# Sum rule for the mean reciprocal relaxation time

Dear colleague,

After a small temperature jump, the reciprocal relaxation times of your signal, weighted by their amplitudes, add up to a quantity fixed by exchange rates, equilibrium shifts and signal coefficients:

$$\sum_k \frac{A_k}{\tau_k}=\sum_j r_j\,\varphi_j\,\Delta\ln K_j .$$

Here $k$ counts relaxation modes and $j$ counts elementary steps. I first state the premises and signs, then derive the rule, and finally apply it to a model solution of copper(II) ammine complexes.

## Premises and conventions

1. The solution is homogeneous, ideal and dilute. Its volume is the same before and after the jump, and the solvent activity is constant. Species $i$ has concentration $c_i$, and all equilibrium concentrations are positive.

2. Every elementary step $j$ is reversible and obeys mass action. Its reactants enter with orders $\alpha_{ij}$ and its products with orders $\beta_{ij}$, so its net stoichiometric numbers are $\nu_{ij}=\beta_{ij}-\alpha_{ij}$. The net rate per volume is
$$v_j=k_j^+\prod_i c_i^{\alpha_{ij}}-k_j^-\prod_i c_i^{\beta_{ij}} .$$

3. Detailed balance holds: at equilibrium each $v_j$ vanishes separately. With $K_j=k_j^+/k_j^-$ and $Q_j=\prod_i c_i^{\nu_{ij}}$, equilibrium therefore means $Q_j=K_j$ for every step. Logarithms are taken of numerical values in one fixed set of units, whose choice cancels in differences.

4. Before $t=0$ the solution is at equilibrium at temperature $T_0$. At $t=0$ the temperature changes to $T$ before any reaction proceeds, and then stays constant. All rate constants below refer to $T$.

5. The shifts
$$b_j\equiv\Delta\ln K_j=\ln K_j(T)-\ln K_j(T_0)$$
are small, and I keep terms of first order in them.

6. The signal is linear in the concentrations, $S=S_{\rm b}+\sum_i s_ic_i$, with $S_{\rm b}$ and $s_i$ taken at $T$. The record starts at $t=0^+$, so a sudden change of $S_{\rm b}$ or $s_i$ with temperature is not part of it.

An overbar marks the final equilibrium at $T$. The exchange rate $r_j$ is the common value of the forward and backward rates of step $j$ in that equilibrium.

The amplitudes are defined as contributions to the change that follows the jump:

$$S(t)=S(0^+)+\sum_k A_k\left(1-e^{-t/\tau_k}\right). \tag{1}$$

If you instead fit $S(t)=S(\infty)+\sum_k B_ke^{-t/\tau_k}$, then $B_k=-A_k$, and the sum rule for the $B_k$ has a minus sign on its right-hand side.

## The rate just after the jump

Let $w_j=k_j^+\prod_i c_i^{\alpha_{ij}}$ be the forward rate. The backward rate divided by the forward rate is $(k_j^-/k_j^+)\prod_i c_i^{\nu_{ij}}=Q_j/K_j$. Hence

$$v_j=w_j\left(1-\frac{Q_j}{K_j(T)}\right). \tag{2}$$

At $t=0^+$ the composition is still the old equilibrium, so $Q_j=K_j(T_0)=K_j(T)e^{-b_j}$. Equation (2) becomes

$$v_j(0^+)=w_j(0^+)\left(1-e^{-b_j}\right). \tag{3}$$

The second factor is $b_j$ to first order. The first factor may then be replaced by its value at zero shift, which is $r_j$, provided that the old composition tends smoothly to the new one as the shifts vanish. To show this, define

$$G_{jl}=\sum_i\frac{\nu_{ij}\nu_{il}}{\bar c_i}. \tag{4}$$

This matrix is the derivative of $\ln Q_j$ with respect to the extent of step $l$, taken at the final equilibrium. For any vector $x$,

$$\sum_{jl}x_jG_{jl}x_l=\sum_i\frac{1}{\bar c_i}\Big(\sum_j\nu_{ij}x_j\Big)^2\ge 0 .$$

For a maximal set of linearly independent steps, the sum vanishes only at $x=0$, so $G$ is invertible on that set. By the implicit function theorem the equilibrium composition is a differentiable function of the $\ln K_j$. Therefore

$$v_j(0^+)=r_jb_j \tag{5}$$

to first order. A step whose equilibrium constant has increased starts in its forward direction.

## From reaction rates to the signal

Let $\xi_j$ be the extent of step $j$ per volume, counted from the jump. Then $\xi_j(0)=0$, $\dot\xi_j=v_j$ and

$$c_i(t)=c_i(0^+)+\sum_j\nu_{ij}\xi_j(t).$$

Insertion into the signal gives

$$S(t)-S(0^+)=\sum_j\varphi_j\xi_j(t),\qquad \varphi_j=\sum_i s_i\nu_{ij}. \tag{6}$$

Thus $\varphi_j$ is the signal change per unit extent of step $j$. Differentiating (6) at $t=0^+$ and using (5) gives

$$\dot S(0^+)=\sum_j r_j\varphi_jb_j . \tag{7}$$

Differentiating (1) at the same instant gives $\dot S(0^+)=\sum_kA_k/\tau_k$. Equating the two expressions yields the sum rule, once form (1) has been shown to follow from the premises.

## Why the signal is a sum of exponentials

To first order in the extents, $\ln Q_j(t)=\ln K_j(T_0)+\sum_lG_{jl}\xi_l(t)$. Near equilibrium, equation (2) reads $v_j=r_j[\ln K_j(T)-\ln Q_j]$. Together these give

$$\dot\xi_j=r_j\Big(b_j-\sum_lG_{jl}\xi_l\Big). \tag{8}$$

Now set $\xi_j=\sqrt{r_j}\,z_j$ and divide (8) by $\sqrt{r_j}$:

$$\dot z=g-Hz,\qquad g_j=\sqrt{r_j}\,b_j,\qquad H_{jl}=\sqrt{r_j}\,G_{jl}\sqrt{r_l}. \tag{9}$$

The matrix $H$ is real and symmetric, and it inherits $x^{\rm T}Hx\ge0$ from $G$. It therefore has a complete set of orthonormal eigenvectors $u_k$ with real eigenvalues $\lambda_k\ge0$.

A zero eigenvalue belongs to a closed reaction cycle, because $u^{\rm T}Hu=0$ requires $\sum_j\nu_{ij}\sqrt{r_j}\,u_j=0$ for every species. Such a mode is not excited. Detailed balance at both temperatures gives $b_j=\sum_i\nu_{ij}[\ln\bar c_i-\ln c_i(0^+)]$, and so

$$g\cdot u=\sum_i[\ln\bar c_i-\ln c_i(0^+)]\sum_j\nu_{ij}\sqrt{r_j}\,u_j=0 .$$

For each positive eigenvalue, projection of (9) on $u_k$ with $z(0)=0$ gives

$$u_k\cdot z(t)=\frac{u_k\cdot g}{\lambda_k}\left(1-e^{-\lambda_kt}\right).$$

With $f_j=\sqrt{r_j}\,\varphi_j$, equation (6) is $S(t)-S(0^+)=f\cdot z(t)$. A zero mode stays at $u\cdot z=0$ and adds nothing. The signal thus has form (1), with

$$\tau_k=\frac1{\lambda_k},\qquad A_k=\frac{(f\cdot u_k)(g\cdot u_k)}{\lambda_k}. \tag{10}$$

Multiplying $A_k$ by $\lambda_k$ cancels the denominator, and completeness of the eigenvectors gives

$$\boxed{\;\sum_k\frac{A_k}{\tau_k}=\sum_k(f\cdot u_k)(g\cdot u_k)=f\cdot g=\sum_jr_j\varphi_j\,\Delta\ln K_j\;} \tag{11}$$

The eigenvectors have dropped out. Equation (11) agrees with the initial slope (7).

## The mean reciprocal time

The mean also needs the total amplitude. Setting $t\to\infty$ in (1) gives $\sum_kA_k=S(\infty)-S(0^+)\equiv\Delta S$. You can read $\Delta S$ from the record, or calculate it from the stationary form of (8):

$$\sum_lG_{jl}\xi_l^{\infty}=b_j,\qquad \Delta S=\sum_j\varphi_j\xi_j^{\infty}. \tag{12}$$

This is a set of linear equations without rate constants. If the steps contain cycles, its solutions differ by vectors $n$ with $\sum_j\nu_{ij}n_j=0$, and these leave $\Delta S$ unchanged by (6). For $\Delta S\neq0$,

$$\left\langle\frac1\tau\right\rangle\equiv\frac{\sum_kA_k/\tau_k}{\sum_kA_k}=\frac{\sum_jr_j\varphi_j\,\Delta\ln K_j}{\Delta S}. \tag{13}$$

No diagonalisation is required. Two consequences help in reading (13):

- If $\varphi_j=a\,b_j$ with one nonzero constant $a$ for all steps, then $f=a\,g$ and $A_k=a(g\cdot u_k)^2/\lambda_k$. No two amplitudes then have opposite signs, and the mean lies between the smallest and largest reciprocal times.
- With amplitudes of mixed sign the mean can leave that interval. Amplitudes 2 and −1 with reciprocal times 1 and 2, in a common unit, have the mean 0.

## Illustration: successive copper(II) ammines

Consider the four steps

$$\mathrm{Cu(NH_3)}_{n-1}^{2+}+\mathrm{NH_3}\rightleftharpoons\mathrm{Cu(NH_3)}_n^{2+},\qquad n=1,\dots,4 .$$

Coordinated water is counted as solvent. The model contains these five copper species and free ammonia, and no protonation of ammonia. The temperature jumps from 297 K to 298 K. At the final equilibrium the total copper concentration is 10 mol/m³ and the free ammonia concentration $\bar c_{\rm L}$ is 1 mol/m³.

The following equilibrium constants $K_n$ at $T$, forward rate constants $k_n^+$ at $T$ and reaction enthalpies $\Delta H_n$ are assumed parameters of the model. The enthalpies are taken as constant over the jump.

| $n$ | $K_n$ (m³/mol) | $k_n^+$ (m³ mol⁻¹ s⁻¹) | $\Delta H_n$ (kJ/mol) |
|---|---|---|---|
| 1 | 10 | 1000 | −20 |
| 2 | 3 | 2000 | −25 |
| 3 | 1 | 3000 | −25 |
| 4 | 0.2 | 4000 | −20 |

The signal is the decadic absorbance over a path $\ell$ of 1 cm. The molar absorption coefficients $\varepsilon_0,\dots,\varepsilon_4$ are assumed to be 1, 2, 4, 6 and 7 m²/mol at $T$, and ammonia is assumed not to absorb.

**Equilibrium.** With $\bar c_n$ for the complex with $n$ ammonia ligands, mass action gives $\bar c_n=K_n\bar c_{\rm L}\bar c_{n-1}$, and the five $\bar c_n$ add up to the total copper. From $n=0$ to $n=4$ they are 0.130, 1.30, 3.90, 3.90 and 0.779 mol/m³.

**Terms of the sum.** The exchange rates and signal changes are

$$r_n=k_n^+\bar c_{n-1}\bar c_{\rm L},\qquad \varphi_n=\ell(\varepsilon_n-\varepsilon_{n-1}).$$

Integrating the van 't Hoff equation at constant enthalpy gives, with the gas constant $R$,

$$\Delta\ln K_n=\frac{\Delta H_n}{R}\left(\frac1{T_0}-\frac1T\right).$$

| $n$ | $r_n$ (mol m⁻³ s⁻¹) | $\varphi_n$ (m³/mol) | $\Delta\ln K_n$ | $r_n\varphi_n\Delta\ln K_n$ (s⁻¹) |
|---|---|---|---|---|
| 1 | 130 | 0.0100 | −0.0272 | −0.0353 |
| 2 | 2600 | 0.0200 | −0.0340 | −1.76 |
| 3 | 1.17 × 10⁴ | 0.0200 | −0.0340 | −7.94 |
| 4 | 1.56 × 10⁴ | 0.0100 | −0.0272 | −4.24 |

The last column adds up to $\sum_kA_k/\tau_k$ = −14.0 s⁻¹. The third step contributes the largest part.

**Total amplitude.** Each step consumes one ammonia, and neighbouring steps share one complex with opposite signs. Equation (4) therefore gives

$$G_{nn}=\frac1{\bar c_{\rm L}}+\frac1{\bar c_{n-1}}+\frac1{\bar c_n},\qquad G_{n,n+1}=G_{n+1,n}=\frac1{\bar c_{\rm L}}-\frac1{\bar c_n},$$

and $1/\bar c_{\rm L}$ for all other elements. Solving (12) gives $\Delta S$ = −5.47 × 10⁻⁴.

**Mean.** Equation (13) yields

$\langle1/\tau\rangle$ = 2.56 × 10⁴ s⁻¹, whose reciprocal is 0.0391 ms.

**Comparison with the separate modes.** Diagonalising $H$ and using (10) gives:

| Mode | $\tau_k$ (ms) | $A_k/\Delta S$ |
|---|---|---|
| 1 | 0.909 | 9.61 × 10⁻⁵ |
| 2 | 0.271 | 0.114 |
| 3 | 0.0713 | 0.475 |
| 4 | 0.0222 | 0.411 |

The weighted sum of the four reciprocal times reproduces the mean found from (13).

Time $t$ after the jump from 297 K to 298 K is varied in the plot, which shows the signal change divided by $\Delta S$ and its initial tangent $\langle1/\tau\rangle t$, for a total copper concentration of 10 mol/m³ and a final free ammonia concentration of 1 mol/m³. The mean reciprocal time sets the slope with which the signal starts. The tangent reaches the final value at 0.0391 ms, while the signal bends away and is still below that value.

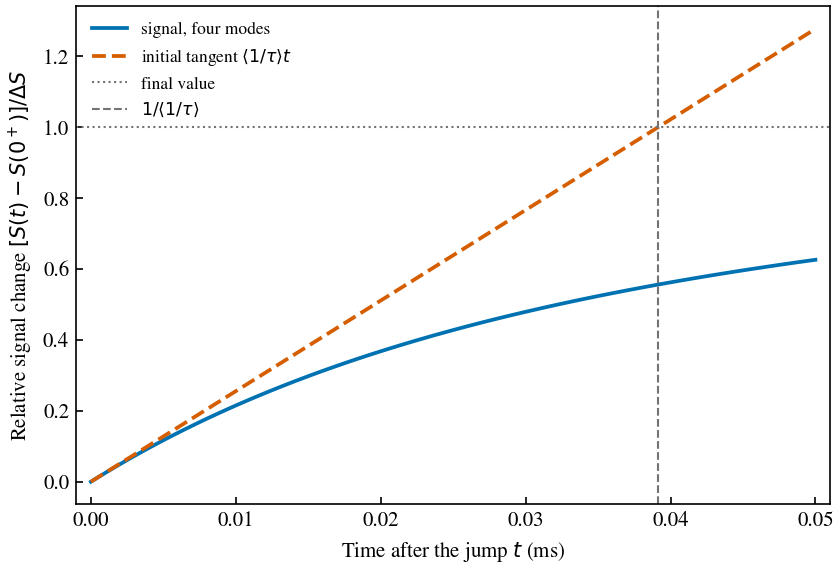

**Comparison with the full rate law.** The old equilibrium follows from mass action with $K_n(T_0)$ and the same total copper and total ammonia. Inserting its composition in (3), without expanding in the shifts, gives an initial slope of −13.8 s⁻¹. It differs from the first-order slope by 1.3 percent of the latter. For this model and this jump, the mean reciprocal relaxation time is thus 2.56 × 10⁴ s⁻¹ to first order in the shifts.